# Ag collecting on a gold film: margin comments on the filling law

**The law.** An Ag source lies under a gold film of thickness $L$. Ag crosses the film along grain boundaries and collects in an exit layer of thickness $h$, which is empty at $t=0$:

$$c(t)=Kc_b\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{KhL}{fD_{gb}} .$$

Here $c$ is the Ag site fraction in the exit layer and $c_b$ the fixed fraction in the boundary at the source. $K$ is the equilibrium ratio of exit-layer to boundary fraction, $f$ the area fraction of boundaries and $D_{gb}$ their diffusivity.

The premises are: grain interiors take up no Ag (type C); boundaries run straight through the film; layer and boundary have equal site densities; the exit layer is uniform and in local equilibrium with the boundary mouth; $K$ and $D_{gb}$ are constant.

## Comments on the law

**At "$K$" in $\tau$: why a stronger preference for the exit slows the filling.** Local equilibrium sets the boundary fraction at the exit to $c/K$. In quasi-steady flow the profile between $c_b$ and $c/K$ is linear. A share $f$ of the film area carries the flow, so the Ag balance per unit film area is

$$h\frac{dc}{dt}=\frac{fD_{gb}}{L}\left(c_b-\frac{c}{K}\right).$$

Setting the right side to zero gives the plateau $c_\infty=Kc_b$. The coefficient of $c$, after division by $h$, is $1/\tau$. At $t=0$ the slope is

$$\dot c(0)=\frac{c_\infty}{\tau}=\frac{fD_{gb}c_b}{hL},$$

which doesn't contain $K$. A larger $K$ raises the plateau and leaves the initial rate as it was, so the filling takes longer.

**At "quasi-steady": what the linear profile leaves out.** The boundary must itself be filled. Let $u(x,t)$ be its Ag fraction, with $u(x,0)=0$, $u(0,t)=c_b$ and $u(L,t)=c/K$. Define the accumulated deficit $W(x)=\int_0^\infty (c_b-u)\,dt$. Integrating the diffusion equation and the exit balance over all time gives

$$D_{gb}W''=-c_b,\qquad fD_{gb}W'(L)=Khc_b,\qquad W(0)=0 .$$

Hence $W'(x)=Khc_b/(fD_{gb})+c_b(L-x)/D_{gb}$, and one more integration yields the mean filling time

$$\frac{W(L)}{c_b}=\int_0^\infty\left(1-\frac{c}{Kc_b}\right)dt=\tau+\frac{L^2}{2D_{gb}}=\tau\left(1+\frac{fL}{2Kh}\right).$$

The quasi-steady law gives $\tau$ for the same integral. Its condition is therefore $fL\ll 2Kh$: the boundaries must store little Ag compared with the exit layer.

## The inverse problem

A gold film of thickness 100 nm is held at 400 K. The readings below are made for the exercise and rounded as data are.

| Time | Ag fraction in the exit layer (percent) |
|---|---|
| $t_1$ = 2400 s | $c_1$ = 5.33 |
| $2t_1$ | $c_2$ = 7.24 |
| $3t_1$ | $c_3$ = 8.01 |

Each reading has an independent error of standard deviation $\sigma$ = 0.05 percentage points. A separate reading, also made for the exercise, gives $c_b$ = 0.200 percent with standard deviation 0.004 percentage points.

The model assumes an exit layer of $h$ = 1 nm and square columnar grains, with a cell side of $d$ = 50 nm and a boundary width of $\delta$ = 0.5 nm, both assumed. Find $K$ and $D_{gb}$ with their uncertainties. Use the first two exit readings for the inference and the third as a test.

## Comments on the solution

**At "two readings": no fit is needed.** Doubling the time makes the law algebraic. Since $1-e^{-2t_1/\tau}=(1-e^{-t_1/\tau})(1+e^{-t_1/\tau})$,

$$r\equiv\frac{c_2-c_1}{c_1}=e^{-t_1/\tau},\qquad \tau=\frac{t_1}{\ln(1/r)},\qquad c_\infty=\frac{c_1}{1-r}.$$

A solution with positive $\tau$ and $c_\infty$ requires $c_1<c_2<2c_1$. The data give $r$ = 0.358, $\tau$ = 2340 s and $c_\infty$ = 8.31 percent.

**At "the third reading": a test of the exponential.** The law predicts $c_3=c_1(1+r+r^2)$, which is 7.92 percent. To first order, the difference between reading and prediction has standard deviation

$$\sigma\sqrt{1+(1+2r)^2+(2r+r^2)^2},$$

or 0.11 percentage points. The actual difference is 0.086 percentage points, within one standard deviation.

**At "$K$" and "$D_{gb}$": what each one needs.** The plateau gives $K=c_\infty/c_b$ = 41.5, without $h$ or $f$. For the diffusivity, the grain interior occupies a square of side $d-\delta$ in each cell, so $f=1-(1-\delta/d)^2$ = 0.0199. Then

$$D_{gb}=\frac{c_\infty hL}{c_b f\tau},$$

which is 8.92 × 10⁻¹⁷ m²/s. This value belongs to the model, since it scales with the assumed ratio $h/f$.

**At "equilibrium ratio": the energy behind it.** In the dilute limit $K=e^{-\Delta G/k_BT}$, where $\Delta G$ is the free energy of moving an Ag atom from a boundary site to an exit site, without the configurational part. Here $\Delta G$ = −128 meV.

## Comments on the errors

**At "plateau" and "time constant".** Write $\lambda=\ln(1/r)=t_1/\tau$. From $dr=[dc_2-(1+r)\,dc_1]/c_1$ follow, to first order,

$$dc_\infty=\frac{dc_2-2r\,dc_1}{(1-r)^2},\qquad \frac{d\tau}{\tau}=\frac{dc_2-(1+r)\,dc_1}{c_1r\lambda}.$$

Independent errors add in quadrature:

$$u(c_\infty)=\frac{\sigma\sqrt{1+4r^2}}{(1-r)^2},\qquad \frac{u(\tau)}{\tau}=\frac{\sigma\sqrt{1+(1+r)^2}}{c_1r\lambda}.$$

These are 0.15 percentage points for the plateau and 4.3 percent for $\tau$.

The formulas also show how to choose $t_1$ at fixed $\sigma$ and $c_\infty$. For $t_1\ll\tau$, $r\to1$ and the plateau error diverges. For $t_1\gg\tau$, $r\lambda\to0$ and the relative error of $\tau$ diverges.

The relative error of $\tau$ passes through a minimum near $t_1$ = 1.6 $\tau$, while that of the plateau keeps falling as the readings are taken later. Both are plotted against $t_1/\tau$ for readings at $t_1$ and $2t_1$, with $\sigma$ = 0.05 percentage points and $c_\infty$ = 8.31 percent held fixed. The exercise, marked by the vertical line, has its first reading somewhat before the minimum.

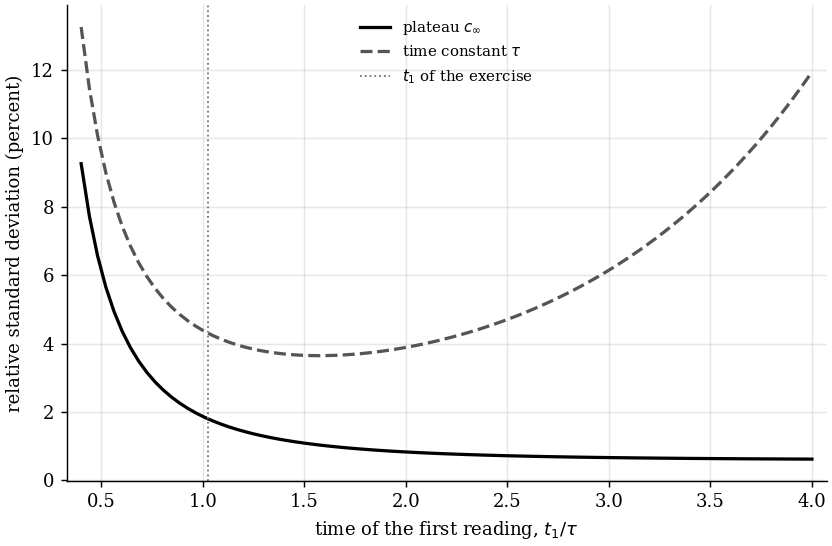

**At "$D_{gb}$": don't add the errors of $c_\infty$ and $\tau$ in quadrature.** Both come from the same readings. Their covariance, relative to $c_\infty\tau$, is

$$\frac{\sigma^2}{c_1^2}\,\frac{1+2r(1+r)}{(1-r)r\lambda}>0,$$

and $D_{gb}$ contains their quotient, in which errors of equal sign partly cancel. The differentials must be combined before squaring:

$$d\ln\frac{c_\infty}{\tau}=\frac{1}{c_1}\left[\left(\frac{1}{1-r}-\frac{1}{r\lambda}\right)dc_2+\left(\frac{1+r}{r\lambda}-\frac{2r}{1-r}\right)dc_1\right].$$

This gives 2.7 percent, whereas quadrature without the covariance would give 4.7 percent.

**At "$c_b$": an error shared by both answers.** $K$ and $D_{gb}$ are both proportional to $1/c_b$, so the relative error of $c_b$ enters each in quadrature:

| Quantity | Value | Standard deviation |
|---|---|---|
| $K$ | 41.5 | 1.1 |
| $D_{gb}$ (m²/s) | 8.92 × 10⁻¹⁷ | 3.0 × 10⁻¹⁸ |
| $\Delta G$ (meV) | −128 | 0.93 |

The last entry uses $u(\Delta G)=k_BT\,u(K)/K$. The errors of $D_{gb}$ are those of the readings, with $L$, $h$, $d$ and $\delta$ held fixed.

**At "quasi-steady", once more.** With the inferred $K$, the storage term $fL/(2Kh)$ is 2.4 percent. By that share the mean filling time of the full diffusion problem exceeds $\tau$ at the same parameters. The stated uncertainties don't include this systematic difference.